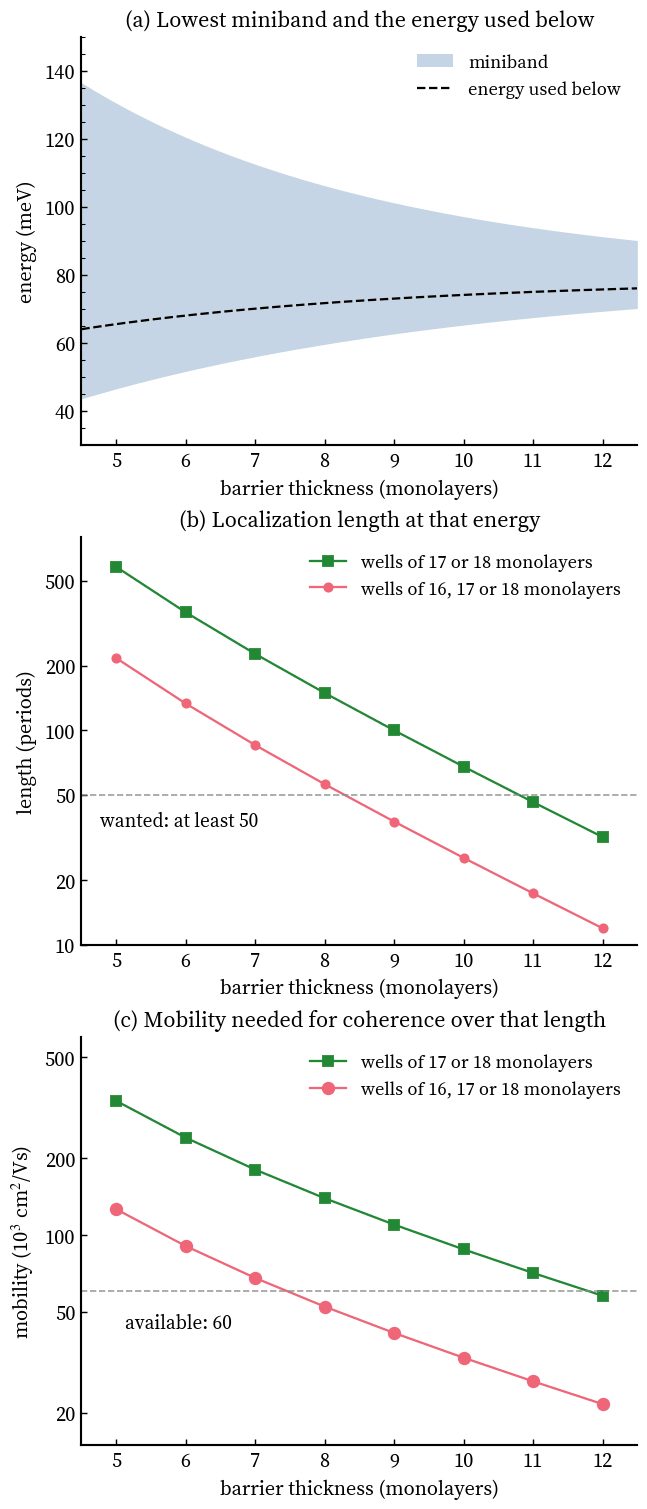

**Examiner:** We want to observe localization by random well widths in a GaAs/AlGaAs superlattice, with a decay length of at least 50 periods. The mobility is 60 000 cm²/Vs. Choose the wells and barriers.

**Student:** The two-width wells, being less disordered, with 10-monolayer barriers. In (b) that green square clears the line.

**Examiner:** Find the same barrier in (c).

**Student:** It needs nearly 90 000. Coherence would be lost before the electron crossed the decay length. Thicker barriers don't rescue green: its length fails before its mobility requirement is met.

**Examiner:** And the three-width wells?

**Student:** One salmon point lies above the line in (b) and below it in (c). I'd grow that barrier.

**Examiner:** Why does more disorder help?

**Student:** It gives a 50-period length at a thinner barrier. There the miniband in (a) is wider, so the electron is faster and covers those periods in less time.

**Examiner:** The calculation uses a weak-disorder formula, assumes perfect barriers and takes the mobility time as the coherence time. How much barrier disorder can you afford?

**Student:** Independent decay rates add. My point clears 50 by only about a tenth, so barrier fluctuations may add only about a tenth of the wells' rate.